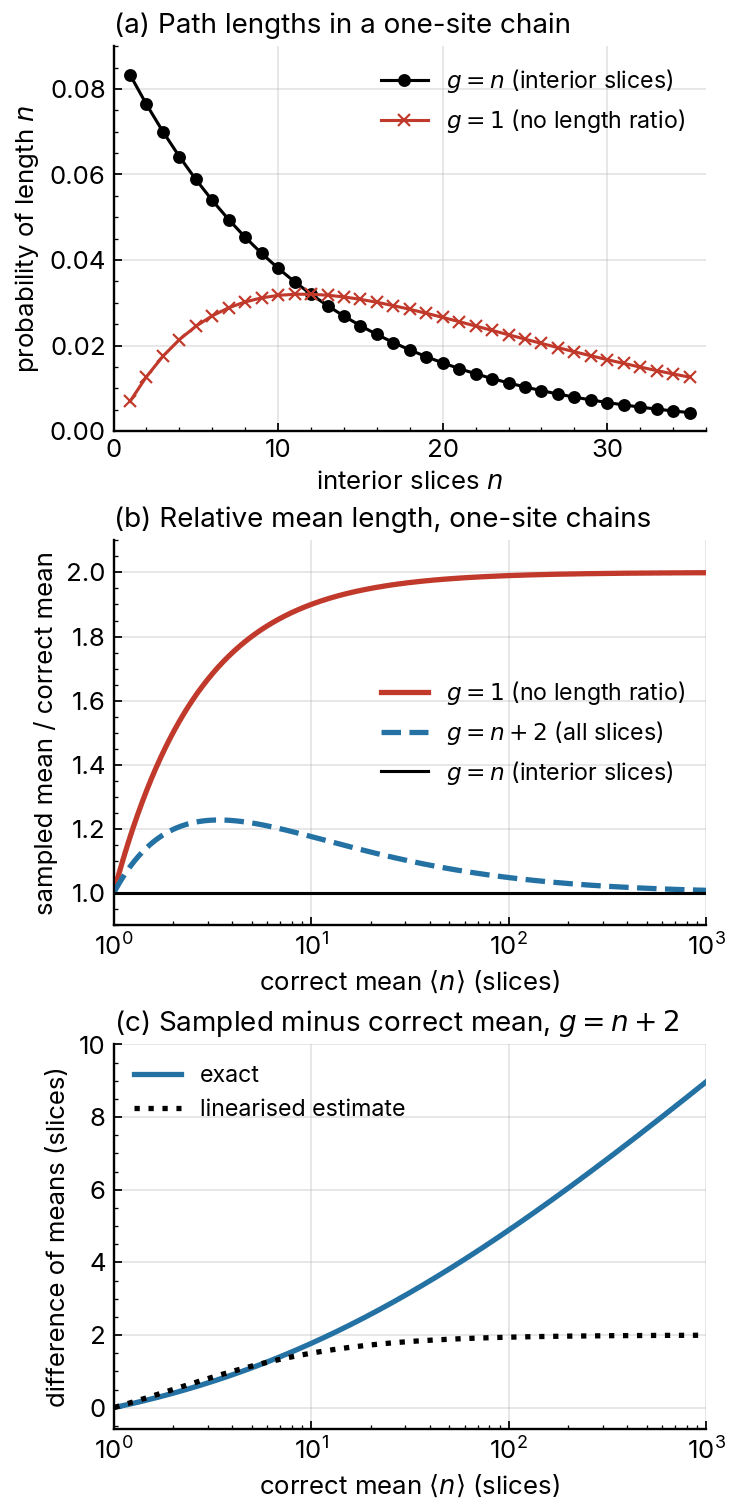

**Exercise**

In transition path sampling, a new reactive path is made by picking a time slice of the old one and regrowing the trajectory from there. The figure shows exact results for a model chain with a single site between reactant and product. A path spends $n$ interior slices on that site, and every shot starts from one of these slices, chosen uniformly. A valid trial is accepted with probability $\min(1, g_\text{old}/g_\text{new})$. The choice $g=n$ samples the correct distribution $P_n$; any other $g$ samples a distribution proportional to $nP_n/g$.

1. Estimate the standard deviation $\sigma$ of the correct path length for the chain in panel (a). Use the two curves there and one reading from panel (b), without assuming a formula for $P_n$.
2. The time step is now made ten times finer, so that the correct mean grows tenfold. Estimate the new $\sigma/\langle n\rangle$. Does a finer step cure the bias of $g=1$? Does it cure that of $g=n+2$?

**Solution**

**1.** With $g=1$ the normalised sampled distribution is

$$Q_n=\frac{n\,P_n}{\langle n\rangle},$$

where averages are taken over $P_n$. The red and black curves therefore meet where $n=\langle n\rangle$. In panel (a) this happens at $n\approx 12$, so the crossing marks the correct mean, even though the plot cuts off the tail needed to compute it by summation.

The mean of $Q_n$ is $\langle n^2\rangle/\langle n\rangle$. Dividing by the correct mean gives the quantity on the vertical axis of panel (b):

$$\frac{\langle n^2\rangle}{\langle n\rangle^2}=1+\frac{\sigma^2}{\langle n\rangle^2}.$$

The height of the red curve above 1 is thus the squared relative spread of the *correct* ensemble. Just to the right of $10^1$, at 12, the curve stands at about 1.9, so

$$\sigma\approx 12\sqrt{0.9}\approx 11\ \text{slices}.$$

As a check, $P_n$ for this chain is in fact geometric, with $\sigma^2=\langle n\rangle(\langle n\rangle-1)=12\times 11=132$ and $\sigma\approx 11.5$, in agreement within the reading accuracy.

**2.** At $\langle n\rangle\approx 120$ the red curve has almost reached its plateau at 2, so $\sigma/\langle n\rangle\approx 1$. The spread grows in step with the mean, and the finer step does not cure $g=1$: the sampled mean remains nearly twice the correct one. The bias measures how broad the transit times are, and finer slicing does not narrow them.

For $g=n+2$, the dashed curve falls from nearly 1.2 to about 1.04. The relative bias fades, because two extra slices matter less in a longer path. The absolute error still grows: panel (c) shows it rising from about 2 slices to about 5.